Lateral migration of nitride charge: limits and scaling

An electron held in a charge-trap nitride moves along the film while it is in the conduction band and rests while it is trapped. For a single trap level at low occupancy, and for charge patterns long enough that band and traps stay in local balance, the diffusivity of the total charge is

D_eff = D₀ / (1 + K),  K = (Nₜ/N_c) exp(Eₜ/kT).

Deep traps make K large. Migration then has an activation energy close to Eₜ, provided that D₀ itself varies weakly with temperature.

1. Model and conventions

- x runs along the nitride film. Densities are uniform across its thickness, no charge leaves the film, and electrons do not tunnel from trap to trap.
- n is the density of band electrons, m that of trapped electrons, N = n + m their sum, and D₀ the diffusivity in the band.
- Nₜ is the trap density and Eₜ > 0 the depth of the level below the band edge. Empty and filled traps have equal degeneracy.
- The band is parabolic and nondegenerate, with N_c = 2(m*kT/2πħ²)^(3/2).
- k is Boltzmann's constant, κ a wave number and q > 0 the elementary charge.
- The electric field is left out until section 6.

The setting is a model of silicon-rich nitride with Eₜ = 0.8 eV at 25 °C. Its other parameters are assumed: Nₜ = 10¹⁹ cm⁻³, m* = 1 free-electron mass, D₀ = 10⁻³ cm²/s, a capture coefficient C = 10⁻¹⁰ cm³/s and a relative permittivity of 7. D₀, C, m* and Eₜ are held fixed when the temperature changes. All numbers below are therefore the model's.

2. Derivation

In local equilibrium one chemical potential μ fixes both populations:

n = N_c exp[(μ − E_c)/kT],
f = m/Nₜ = 1/{1 + exp[(E_c − Eₜ − μ)/kT]}.

Eliminating μ gives

f/(1 − f) = n/n₁,  n₁ = N_c exp(−Eₜ/kT).

At low occupancy, n ≪ n₁, this becomes m = Kn with K = Nₜ/n₁. Band electrons alone carry current, so conservation of charge reads

∂(n + m)/∂t = D₀ ∂²n/∂x².

With n = N/(1 + K) and K uniform, N obeys a diffusion equation with D_eff = D₀/(1 + K). The factor 1/(1 + K) is the fraction of the charge that is mobile.

3. Dimensional analysis

D_eff can depend on D₀, Nₜ, N_c, Eₜ and kT. These six quantities contain three independent dimensions (length, time, energy), which leaves three groups:

D_eff/D₀ = F(Nₜ/N_c, Eₜ/kT).

The derivation goes further: the two arguments enter through the single number K. Three more groups appear when the premises are relaxed:

- κℓ, with ℓ the capture length of section 5, for exchange that is not fast;
- f, for traps that are not nearly empty;
- N̄/N_φ, with N_φ defined in section 6, for the field of the stored charge in a thick film without a gate.

4. Small and large K

Shallow or sparse traps, K ≪ 1:  D_eff = D₀(1 − K + …).
Deep or dense traps, K ≫ 1:  D_eff = (D₀/K)(1 − 1/K + …).

The crossover K = 1, where D_eff = D₀/2, can be reached along three axes.

Trap density. The crossover lies at Nₜ = n₁, which is 7.46 × 10⁵ cm⁻³ in the setting. Far above it, D_eff falls as 1/Nₜ.

Trap depth. The crossover lies at Eₜ = kT ln(N_c/Nₜ), here 0.0234 eV. If Nₜ ≥ N_c, every positive depth gives K > 1. Far above the crossover, each further 0.0592 eV of depth (kT ln 10) lowers D_eff tenfold.

Temperature. Let y = Eₜ/kT, and let N_E be the value of N_c at kT = Eₜ. Then

K = (Nₜ/N_E) y^(3/2) exp(y).

Setting K = 1 and raising both sides to the power 2/3 gives an equation solved by the Lambert function W:

y = (3/2) W[(2/3)(N_E/Nₜ)^(2/3)].

For the setting this is y = 3.99, or a formal crossover temperature of 2330 K. Far above it, y → 0 and D_eff ≈ D₀[1 − (Nₜ/N_E) y^(3/2)]. Far below it, the trap-limited form holds.

Activation energy. Define Eₐ = −∂ ln D_eff/∂(1/kT). Since N_c ∝ T^(3/2),

Eₐ = [K/(1 + K)] (Eₜ + 3kT/2).

It tends to zero for K → 0 and to Eₜ + 3kT/2 for K → ∞. A temperature-dependent D₀ would add its own term, −∂ ln D₀/∂(1/kT). In the setting Eₐ = 0.839 eV.

The 3kT/2 also affects the prefactor. For K ≫ 1, the tangent to ln D_eff against 1/T extrapolates to D₀(N_c/Nₜ) exp(3/2) at 1/T = 0. Here that is 0.0111 cm²/s, which is larger than D₀. The intercept of an Arrhenius plot is therefore not the band diffusivity.

5. How fast must exchange be?

At low occupancy a band electron is captured at the rate c = CNₜ, and a trapped one is released at the rate r = Cn₁. Their ratio is c/r = K, as detailed balance requires. Without assuming local equilibrium,

∂n/∂t = D₀ ∂²n/∂x² − cn + rm,
∂m/∂t = cn − rm.

A pattern cos(κx) exp(−λt) satisfies both equations if

λ² − λ(D₀κ² + c + r) + rD₀κ² = 0.

The smaller root describes migration. At λ = r the left side equals −rc < 0, so r lies between the two roots: no pattern can relax by the slow mode faster than traps release electrons. The limits are

long patterns, D₀κ² ≪ c + r:  λ = D_eff κ² [1 − cD₀κ²/(c + r)² + …];
short patterns, D₀κ² ≫ c + r:  λ = r[1 − c/(D₀κ²) + …].

For K ≫ 1 a single expression covers both. Write the quadratic as λ = rD₀κ²/(D₀κ² + c + r − λ). Because 0 < λ < r, dropping r − λ from the denominator changes λ by a relative amount below 1/K. With the capture length ℓ = √(D₀/c),

λ ≈ (D₀/K) κ² / (1 + κ²ℓ²).

The crossover is at κℓ = 1. “Fast exchange” thus means that the pattern is long compared with ℓ. Slow release by itself does not spoil the diffusion law.

Take neighbouring cells alternately charged and empty, with a period Λ = 100 nm, and follow the fundamental wave κ = 2π/Λ. Here ℓ = 10 nm and 1/κ = 15.9 nm. Both exceed the mean trap spacing Nₜ^(−1/3) = 4.64 nm. Then κ²ℓ² = 0.395, and D_eff κ² overstates the decay rate by a factor of 1.39.

The activation energy does not reveal this crossover. With D₀ and C fixed, temperature enters λ through r alone when K ≫ 1, so both limits give Eₜ + 3kT/2. The dependence on the period separates them: λ ∝ 1/Λ² for long patterns, and λ independent of Λ for short ones.

The period Λ is varied in the plot of the decay rate λ, the smaller root of the quadratic, at 25 °C with Eₜ = 0.8 eV, Nₜ = 10¹⁹ cm⁻³, D₀ = 10⁻³ cm²/s, C = 10⁻¹⁰ cm³/s and m* = 1 free-electron mass held fixed. The rate follows D_eff κ² for long periods and levels off at r for short ones; the two limits cross at Λ = 2πℓ = 62.8 nm, where the full result lies below both. For Λ below 29.2 nm, 1/κ is shorter than the mean trap spacing, so the plateau there is a formal limit of the continuum equations.

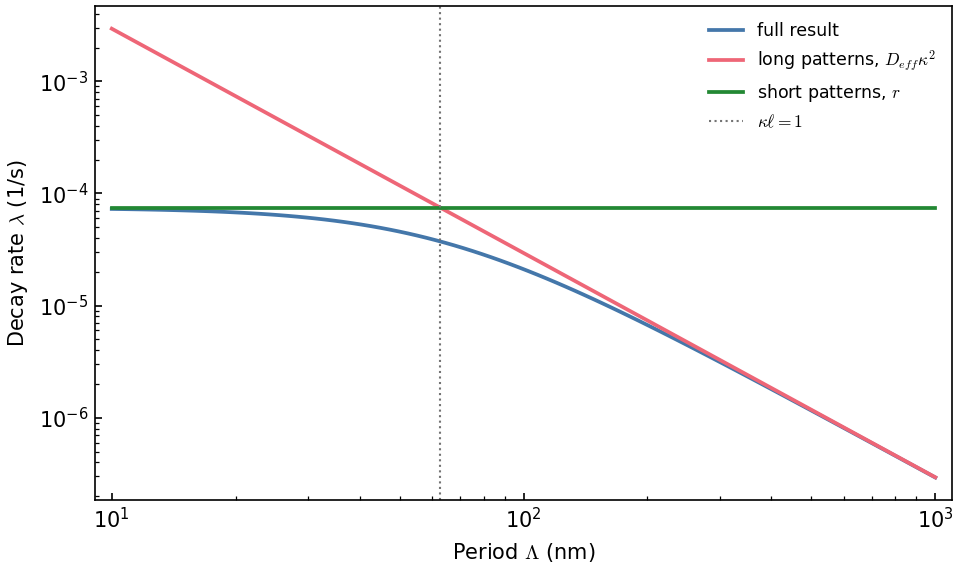

A packet trapped at one point at t = 0 shows a complementary limit. The probability that its electron is in the band is [r/(c + r)]{1 − exp[−(c + r)t]}. The variance of position grows at 2D₀ times this probability, so

σ² = 2D_eff {t − [1 − exp(−(c + r)t)]/(c + r)}.

For t ≪ 1/(c + r) this is D₀rt². For t ≫ 1/(c + r) it is 2D_eff t, even while σ < ℓ. After 3600 s the setting has σ = 7.33 nm, yet a fraction exp(−rt) = 0.764 of the electrons has never left its first trap. The variance already follows D_eff although the profile is not yet a Gaussian.

6. Filling and the field of the stored charge

Filling. At finite occupancy, still in local equilibrium, N = n + Nₜn/(n + n₁). The diffusivity of a small disturbance is D₀ dn/dN:

D(f) = D₀ / [1 + K(1 − f)²].

For small f this is D_eff[1 + 2fK/(1 + K) + …]. Filling speeds migration because fewer empty traps remain. For K > 1 the diffusivity reaches D₀/2 at 1 − f = 1/√K, which is 2.73 × 10⁻⁷ here. The band density at that point, n₁(√K − 1), is 2.73 × 10¹² cm⁻³, far below N_c = 2.49 × 10¹⁹ cm⁻³, so the nondegenerate premise still holds.

Field. Let a uniform fixed charge compensate the mean stored density N̄, and let a small wave δN cos(κx) be added. No gate screens the wave, and the film is taken to be much thicker than 1/κ, so that away from its faces the field is one-dimensional, along x. This field F obeys ∂F/∂x = −(q/ε) δN cos(κx), and the Einstein relation gives the band mobility qD₀/kT. At low occupancy and fast exchange, to first order in δN,

λ = D_eff (κ² + q²N̄/εkT) = D_eff κ² (1 + N̄/N_φ),  N_φ = εkTκ²/q².

For N̄ ≪ N_φ diffusion sets the rate. For N̄ ≫ N_φ repulsion sets it, and λ no longer depends on the period. In the setting N_φ = 3.92 × 10¹⁶ cm⁻³, a fraction 0.00392 of the trap density.

For K ≫ 1 the filling correction is 2N̄/Nₜ and the field correction is N̄/N_φ. The latter is larger by Nₜ/(2N_φ) = 127. Low occupancy is therefore not a sufficient condition for pure diffusion: in this geometry the density must also stay well below N_φ.

7. Leading corrections together

For K ≫ 1, κℓ ≪ 1 and N̄ ≪ N_φ, Nₜ, in the thick film without a gate of section 6, the first-order terms add:

λ ≈ (D₀/K) κ² [1 − 1/K − κ²ℓ² + N̄/N_φ + 2N̄/Nₜ].

Slow exchange retards the decay, while filling and repulsion hasten it. In the setting κ²ℓ² is not small, so the table uses the form with 1 + κ²ℓ² in the denominator, for N̄ → 0.

8. Numbers for the setting

Quantity | 25 °C | 85 °C
K | 1.34 × 10¹³ | 5.53 × 10¹⁰
D_eff (cm²/s) | 7.46 × 10⁻¹⁷ | 1.81 × 10⁻¹⁴
Mean time in a trap, 1/r (s) | 1.34 × 10⁴ | 55.3
Decay time of the wave, 1/λ (s) | 4.74 × 10⁴ | 195

Warming from 25 to 85 °C raises D_eff by a factor of 243. At both temperatures K is so large that the 1 in 1 + K does not affect the printed digits. The wave's decay time exceeds the mean time in a trap, as the bound λ < r demands.